Dear Ingrid,

When graphene is doped until its Fermi level reaches the saddle points at $M$, the states near three momenta carry a logarithmically large density of states. The six problems below follow a repulsive interaction between such patches down in energy, for $n=2$ or $n=3$, and end with the pairing symmetry for your case.

\textbf{Conventions.} The patch momenta satisfy $M_\alpha\equiv-M_\alpha$ modulo a reciprocal lattice vector, and $Q_{\alpha\beta}=M_\alpha-M_\beta\not\equiv0$. For $n=3$, $M_1+M_2+M_3\equiv0$. Momentum conservation then makes every patch appear an even number of times among the four legs of an interaction. With spin sums implied, and a positive coupling meaning repulsion,
\begin{align}
H_{\rm int}={}&\tfrac12\sum_{\alpha\ne\beta}\big[
u_1\psi^\dagger_{\alpha\sigma}\psi^\dagger_{\beta\sigma'}\psi_{\alpha\sigma'}\psi_{\beta\sigma}
+u_2\psi^\dagger_{\alpha\sigma}\psi^\dagger_{\beta\sigma'}\psi_{\beta\sigma'}\psi_{\alpha\sigma}\nonumber\\
&+u_3\psi^\dagger_{\alpha\sigma}\psi^\dagger_{\alpha\sigma'}\psi_{\beta\sigma'}\psi_{\beta\sigma}\big]
+\tfrac12\sum_\alpha u_4\psi^\dagger_{\alpha\sigma}\psi^\dagger_{\alpha\sigma'}\psi_{\alpha\sigma'}\psi_{\alpha\sigma}.
\end{align}
Here $u_1$ is exchange, $u_2$ density repulsion between patches, $u_3$ pair hopping and $u_4$ repulsion within a patch.

\subsection*{Problem 1. The flow variable}
Each patch has the density of states $\nu_0\ln(\Lambda_0/|\varepsilon|)$ per spin. Find the zero-momentum particle-particle bubble at zero temperature when states with $\Lambda<|\varepsilon|<\Lambda_0$ are integrated out.

\textbf{Solution.} For one state the frequency integral is
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{1}{\omega^2+\varepsilon^2}=\frac{1}{2|\varepsilon|}.
\end{equation}
Both signs of $\varepsilon$ contribute equally, so
\begin{equation}
\Pi_{pp}=\nu_0\int_\Lambda^{\Lambda_0}\frac{d\varepsilon}{\varepsilon}\ln\frac{\Lambda_0}{\varepsilon}
=\frac{\nu_0}{2}\,y,\qquad y=\ln^2\frac{\Lambda_0}{\Lambda}.
\end{equation}
I therefore use the dimensionless couplings $g_i=\nu_0u_i/2$. A prime denotes $d/dy$. Let $\Pi_{ph}(Q)$ be the particle-hole bubble between two patches, with its sign chosen positive, and define
\begin{equation}
d=\frac{d\Pi_{ph}(Q)}{d\Pi_{pp}(0)}.
\end{equation}
The model keeps these two bubbles at one-loop order and drops all others. It takes $d$ constant with $0<d\le1$. Perfect nesting, $\varepsilon_{k+Q}=-\varepsilon_k$, makes the two bubbles equal and gives $d=1$.

\subsection*{Problem 2. The pairing part of the flow}
Find what the particle-particle bubble contributes.

\textbf{Solution.} A pair of zero total momentum sits in a single patch. It scatters from patch to patch through the $n\times n$ matrix
\begin{equation}
V=(g_4-g_3)\,\mathbf 1+g_3J,\qquad J_{\alpha\beta}=1 .
\end{equation}
Second-order pair scattering lowers a repulsion, so $V'=-V^2$. Since $J^2=nJ$, the diagonal and off-diagonal entries give
\begin{equation}
g_4'\big|_{pp}=-(n-1)g_3^2-g_4^2,\qquad
g_3'\big|_{pp}=-(n-2)g_3^2-2g_3g_4 .
\end{equation}
The couplings $g_1$ and $g_2$ involve pairs of total momentum $M_\alpha+M_\beta\not\equiv0$ and receive nothing from this bubble.

\subsection*{Problem 3. The particle-hole part}
Find what the bubble at $Q_{\alpha\beta}$ contributes, and assemble the flow.

\textbf{Solution.} A particle-hole pair with this momentum is either $\psi^\dagger_\alpha\psi_\beta$ or $\psi^\dagger_\beta\psi_\alpha$. In this two-component basis the interaction acts in two ways. In $E$ the spin lines run through the ladder; in $D$ the interaction itself transfers $Q$:
\begin{equation}
E=\begin{pmatrix}g_2&g_3\\g_3&g_2\end{pmatrix},\qquad
D=\begin{pmatrix}g_1&g_3\\g_3&g_1\end{pmatrix}.
\end{equation}
The ladder enters with a plus sign, as do the two vertex corrections. A closed loop carries a minus sign from Fermi statistics and a factor of two from spin. Hence the two contributions are
\begin{equation}
\delta E=d\,E^2,\qquad \delta D=d\,(ED+DE-2D^2).
\label{ph}
\end{equation}
The diagonal of $\delta E$ renormalises $g_2$, and the diagonal of $\delta D$ renormalises $g_1$. For $g_3$ the momentum transfer is $Q$ for either pairing of its legs, so the off-diagonal entries of both matrices add:
\begin{equation}
2d\,g_2g_3+d\,(2g_2g_3-2g_1g_3)=2d\,g_3(2g_2-g_1).
\end{equation}
Together with Problem 2,
\begin{align}
g_1'&=2d\,g_1(g_2-g_1),\nonumber\\
g_2'&=d\,(g_2^2+g_3^2),\nonumber\\
g_3'&=-(n-2)g_3^2-2g_3g_4+2d\,g_3(2g_2-g_1),\nonumber\\
g_4'&=-(n-1)g_3^2-g_4^2 .
\label{flow}
\end{align}

\subsection*{Problem 4. Repulsion turns into attraction, and the flow diverges}
Start from equal couplings $g_i(0)=g_0>0$. Show that a pairing channel becomes attractive at once, and that the couplings diverge at a finite $y_c$.

\textbf{Solution.} A pairing test vertex $\Delta_\alpha$ obeys $\Delta'=-V\Delta$. The uniform vector has the eigenvalue $g_4+(n-1)g_3$. Vectors whose components sum to zero are annihilated by $J$ and have the eigenvalue
\begin{equation}
\lambda=g_4-g_3\qquad\text{with multiplicity } n-1 .
\end{equation}
Subtracting two lines of (\ref{flow}) gives
\begin{equation}
\lambda'=-\lambda^2-2d\,g_3(2g_2-g_1).
\end{equation}
The equations for $g_1$ and $g_3$ are proportional to $g_1$ and $g_3$, so both stay positive. The coupling $g_2$ grows from a positive value. At any point where $g_1=g_2$, one has $(g_2-g_1)'=d(g_2^2+g_3^2)>0$, so $g_2\ge g_1$ persists and $2g_2-g_1>0$. Thus $\lambda'<0$. Because $\lambda(0)=0$, the sum-zero channel is attractive for every $0<y<y_c$.

For the divergence, $g_2'\ge d\,g_2^2$ implies
\begin{equation}
g_2(y)\ge\frac{g_0}{1-d\,g_0\,y},\qquad\text{hence}\qquad y_c\le\frac{1}{d\,g_0}.
\label{bound}
\end{equation}

\subsection*{Problem 5. Which order grows fastest?}
Assume that near $y_c$ the products $(y_c-y)g_i$ tend to finite limits $G_i$. Compare pairing with density waves at $Q$.

\textbf{Solution.} Inserting $g_i\simeq G_i/(y_c-y)$ into (\ref{flow}) replaces each $g_i'$ by $G_i$ and each $g_i$ on the right by $G_i$. Set $u=dG_2\ge0$ and $v=-G_4$. The second and fourth equations become
\begin{equation}
u(1-u)=d^2G_3^2,\qquad v(1-v)=(n-1)G_3^2,
\label{uv}
\end{equation}
so that $0\le v\le1$.

\emph{Pair hopping diverges: $G_3>0$.} The right sides of (\ref{flow}) are quadratic, so the largest coupling grows at least as fast as a constant times $1/(y_c-y)$, and the $G_i$ cannot all vanish. If $G_3=0$, then $u$ and $v$ are each $0$ or $1$, and the first equation allows $dG_1=0$ or $dG_1=u-\tfrac12$. The growth exponent of $g_3$ is $2v+4u-2dG_1$. For $u=1$ it exceeds $1$, because $dG_1\le\tfrac12$. For $u=0$, positivity forces $G_1=0$, so $v=1$ and the exponent $2v$ exceeds $1$. Either way $g_3$ outgrows $1/(y_c-y)$, a contradiction.

\emph{Exchange drops out: $G_1=0$.} If $G_1>0$, the first equation gives $2dG_1=2u-1$, so $u>\tfrac12$. The third then reads $(n-2)G_3=2v+2u>1$. This is impossible for $n=2$. For $n=3$ it needs $G_3>1$, while (\ref{uv}) requires $8G_3^2\le1$.

The third equation is now
\begin{equation}
1=-(n-2)G_3+2v+4u .
\label{third}
\end{equation}
If $u\ge\tfrac12$, it requires $(n-2)G_3\ge1$, which is excluded in the same way. So $u<\tfrac12$.

\emph{Comparison.} A sum-zero pairing vertex grows as $(y_c-y)^{-A}$, to leading logarithmic accuracy in its exponent, with $A=G_3-G_4=G_3+v$. The uniform one has the smaller exponent $v-(n-1)G_3$. For density waves the test vertices obey $M'=dEM$ (spin) and $M'=d(E-2D)M$ (charge). The eigenvalues are $d(g_2\pm g_3)$ and $d(g_2-2g_1\mp g_3)$, and none of them exceeds $d(g_2+g_3)$. The largest density-wave exponent is therefore $B=u+dG_3$, and
\begin{equation}
A-B=(1-d)G_3+(v-u).
\end{equation}
For $n=3$, or for $n=2$ with $d<1$, we have $n-1>d^2$, so (\ref{uv}) gives $v(1-v)>u(1-u)$. With $u<\tfrac12$ this puts $v$ between $u$ and $1-u$, hence $v>u$ and
\begin{equation}
A>B .
\end{equation}
Pairing with $g_4-g_3$ leads. For $n=2$ and $d=1$, (\ref{uv}) and (\ref{third}) give $u=v$, and the two exponents tie.

For $n=2$, with saddles along $x$ and $y$, the winning vector is $(1,-1)$. It changes sign under a quarter turn, as $\cos2\theta$ does: this is $d$-wave pairing.

\subsection*{Problem 6. Graphene doped to the $M$ point}
Apply the result to the three saddles of graphene. Use a model with assumed nesting parameter $d=$ 0.5, assumed starting couplings $g_0=$ 0.1 and an assumed upper cutoff $\Lambda_0=$ 1 eV. Find the pairing symmetry, the exponents and a bound on the energy at which the flow diverges.

\textbf{Solution.} Now $n=3$, and the attractive eigenvalue $g_4-g_3$ is twofold. Measure angles from one saddle direction, so that the $M$ points lie at $\theta=0,\ \pi/3,\ 2\pi/3$, with opposite momenta equivalent. Two independent sum-zero vectors are
\begin{equation}
\cos2\theta:\ \left(1,-\tfrac12,-\tfrac12\right),\qquad
\sin2\theta:\ \left(0,\tfrac{\sqrt3}{2},-\tfrac{\sqrt3}{2}\right).
\end{equation}
These are the two $d$-wave components, and they are degenerate.

For the exponents, (\ref{third}) gives $v=(1-4u+G_3)/2$. Inserting this into (\ref{uv}) leaves one equation for $G_3$:
\begin{equation}
F(G_3)=(4u-G_3)^2+8G_3^2-1=0,\qquad
u=\tfrac12\left(1-\sqrt{1-4d^2G_3^2}\right).
\end{equation}
On $0\le G_3\le1/\sqrt8$ one finds $du/dG_3\le1$ and so $u\le G_3$. Then
\begin{equation}
\frac{dF}{dG_3}\ge2G_3+8(G_3-u)+8G_3\left(1-\frac{du}{dG_3}\right)\ge2G_3 .
\end{equation}
Since $F(0)=-1$ and $F(1/\sqrt8)\ge0$, there is a single root. The model values are:

\begin{center}
\begin{tabular}{ll}
quantity & value\\
\hline
$G_2$ & 0.0613\\
$G_3$ & 0.345\\
$G_4$ & −0.611\\
$d$-wave pairing exponent $A$ & 0.956\\
largest density-wave exponent $B$ & 0.203\\
\end{tabular}
\end{center}

The susceptibilities follow from $\chi_d'=\Delta^2$ and $\chi_M'=d\,M^2$. The first diverges at $y_c$ because $A>\tfrac12$. The second stays finite there because $B<\tfrac12$. At this nesting parameter, then, the pairing susceptibility diverges while the density-wave susceptibilities at $Q$ do not.

The density-wave exponent $B$ climbs towards the pairing exponent $A$ as $d$ increases, but remains below it all the way to perfect nesting. Both are plotted against $d$ for $n=3$, with a horizontal line at the threshold 1/2 for a diverging susceptibility. Throughout the plotted range $A$ lies above this line and $B$ below it, so the conclusion does not hinge on the value assumed for $d$.

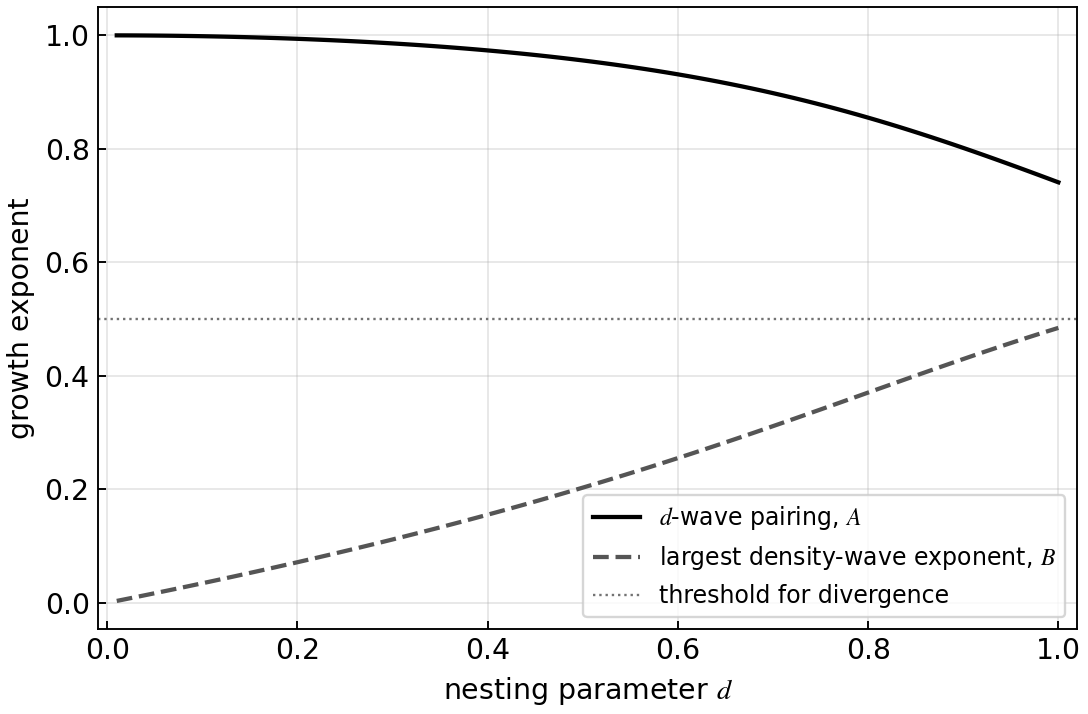

Finally, (\ref{bound}) gives $y_c\le$ 20, and the definition of $y$ turns this into a lower bound on the energy of the divergence:
\begin{equation}
\Lambda_c=\Lambda_0e^{-\sqrt{y_c}}\ \ge\ \Lambda_0\exp\!\left(-\frac{1}{\sqrt{d\,g_0}}\right).
\end{equation}
For the assumed parameters the right side is 11.4 meV. Within this model, your doped sheet develops its $d$-wave doublet instability at or above that scale.

Yours,

Tomas